**Capillary adhesion of a tip at fixed Kelvin radius: limits and scaling**

**Statement**

A smooth, rigid spherical tip of radius R faces a smooth, rigid flat across a gap D ≥ 0. A liquid bridge of surface tension γ meets both surfaces at the contact angle θ < π/2, measured through the liquid. The bridge is in equilibrium with its vapour; gravity is left out. F is the capillary force, positive for attraction.

The Kelvin radius r is defined by the pressure deficit γ/r of the liquid. For an incompressible liquid of molecular volume v and an ideal vapour at relative humidity H < 1,

r = a/ln(1/H), a = γv/(k_B T).

For r ≪ R and D < D* = 2r cos θ,

F = 4πRγ cos θ [1 − D/(2r cos θ)].

At contact F₀ = 4πRγ cos θ. This limit does not contain r, so at fixed γ and θ it is independent of humidity. The range D* and the gradient |dF/dD| = 2πRγ/r do depend on humidity.

With s = 1 − D/D*, the leading correction is

F = F₀ s [1 − B √(r/R) / s^(3/2)],
B = A/(8 cos^(3/2) θ), A = π − 2θ + sin 2θ.

At fixed θ and s > 0 the next relative term is of order r/R.

**Dimensional analysis**

The quantities F, γ, R, r, D and θ involve two independent dimensions, force and length. Hence

F/(γR) = Φ(D/r, r/R, θ).

The statement gives Φ for r/R → 0 and its first correction, which is of order √(r/R).

**Proof**

Let ρ be the radius of the liquid surface at height z, and ψ the inclination of its profile. Going up from the flat, ψ runs from θ to π − θ − α, where α is the polar angle of the contact line on the tip. The force through any horizontal plane is the pressure deficit times the area plus the vertical pull of the surface:

F/(πγ) = ρ²/r + 2ρ sin ψ. (1)

F is the same at every height, so (1) gives

ρ = −r sin ψ + S, S = √(r² sin²ψ + rF/(πγ)).

Along the profile dz = −tan ψ dρ, hence

dz = r sin ψ (1 − r sin ψ/S) dψ. (2)

For r ≪ R, α is of order √(r/R), and S tends to X = √(rF/(πγ)), of order √(rR). The integral of sin²ψ from θ to π − θ is A/2. Integrating (2) and equating the height to that of the tip surface gives, up to terms of order r²/R,

D + Rα²/2 = 2r cos θ − rα sin θ − r²A/(2X). (3)

At the tip ρ = R sin α, and (1) becomes, to the same relative order,

F/(πγ) = R²α²/r + 2Rα sin θ. (4)

Multiply (3) by 2R/r and insert it in (4). The terms in α sin θ cancel:

F/(πγ) = 2R(2r cos θ − D)/r − RrA/X.

The first term is the force law. It gives X = 2√(Rr s cos θ) to leading order, and the second term then gives the stated correction. ∎

**Regimes**

*Gap.* For D ≪ D* the force is F₀, lowered by the fraction D/D*. As D approaches D*, the leading force falls as s while its relative correction grows as s^(−3/2).

The gap D is varied at fixed T = 300 K and assumed R = 100 nm, γ = 0.07 N/m, v = 0.03 nm³ and θ = 30°; the plot shows the leading and the corrected force at 20 and 80 percent humidity. Both leading lines start at the same F₀, but the one at lower humidity falls more steeply. The correction lowers the force at both humidities, and at contact it is larger at the higher one.

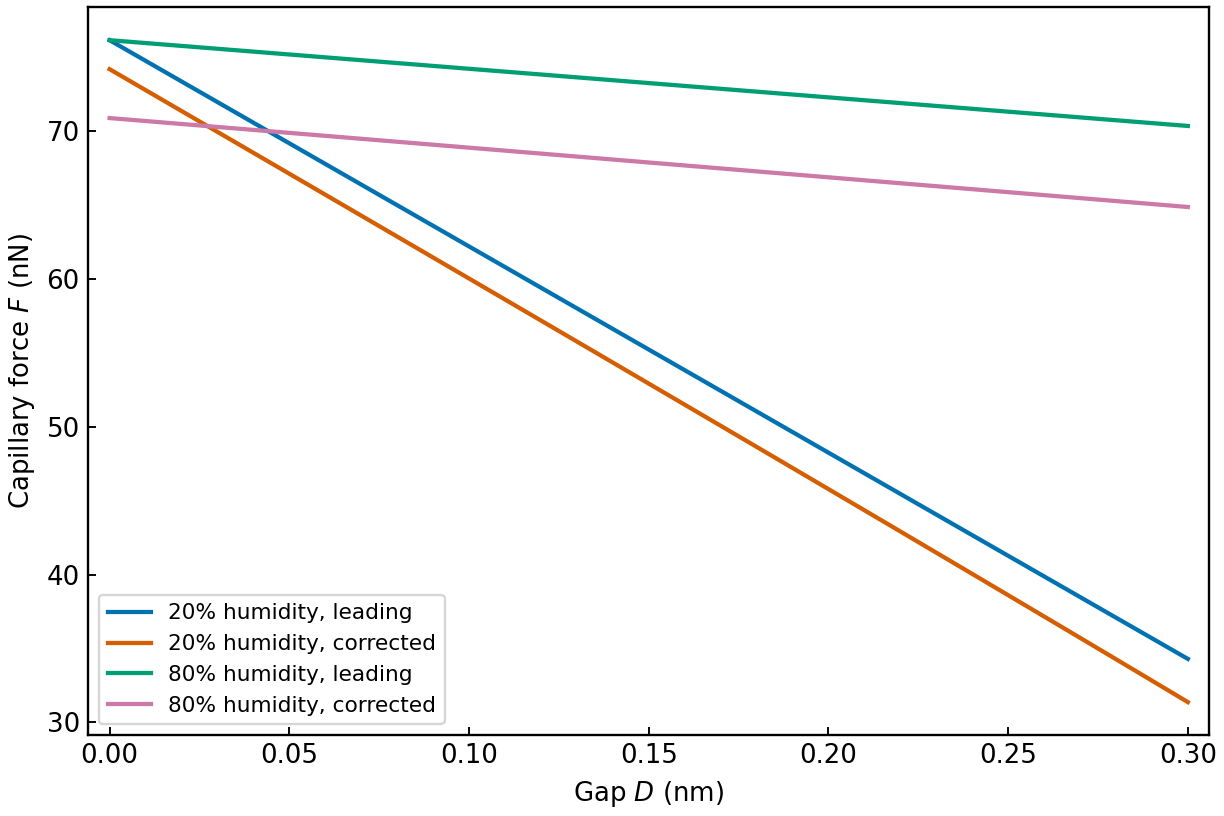

*Tip radius.* The leading force grows as R. The contact correction, as a force, grows as √R.

*Humidity.* As H → 0, r falls as 1/ln(1/H) and the contact correction vanishes within this continuum model. For η = 1 − H ≪ 1, ln(1/H) = η + η²/2 + …, so r = a(1/η − 1/2 + …). The condition r ≪ R then requires η ≫ a/R.

*Contact angle.* For small θ, F₀ = 4πRγ(1 − θ²/2 + …) and B = (π/8)(1 + 3θ²/4 + …). For δ = π/2 − θ ≪ 1, A → 4δ, so F₀ → 4πRγδ and B → 1/(2√δ). Here r/R → 0 is taken first, which requires δ ≫ r/R.

**Numbers for an oxidised Si tip on SiO₂**

The model takes T = 300 K and these assumed parameters: R = 100 nm, γ = 0.07 N/m, v = 0.03 nm³ and θ = 30° on both oxide surfaces. The leading contact force is F₀ = 76.2 nN at each humidity. The last two columns hold at contact.

| H (%) | r (nm) | D* (nm) | Gradient (N/m) | Correction (%) | Corrected F (nN) |
|---|---|---|---|---|---|
| 20 | 0.315 | 0.546 | 140 | −2.58 | 74.2 |
| 40 | 0.553 | 0.958 | 79.5 | −3.42 | 73.6 |
| 80 | 2.27 | 3.94 | 19.4 | −6.92 | 70.9 |

**Crossovers**

Let a crossover be the point where the first correction reaches a fraction f = 10 percent of the leading force. Varying one parameter at a time from the model at 40 percent humidity gives:

- Gap: s = (B√(r/R)/f)^(2/3), or D = 0.490 nm.
- Tip radius at contact: R = r(B/f)² = 11.7 nm.
- Humidity at contact: r = R(f/B)², or H = exp[−aB²/(Rf²)] = 89.9 percent.
- Contact angle at contact: B(θ)√(r/R) = f, or θ = 82.1°.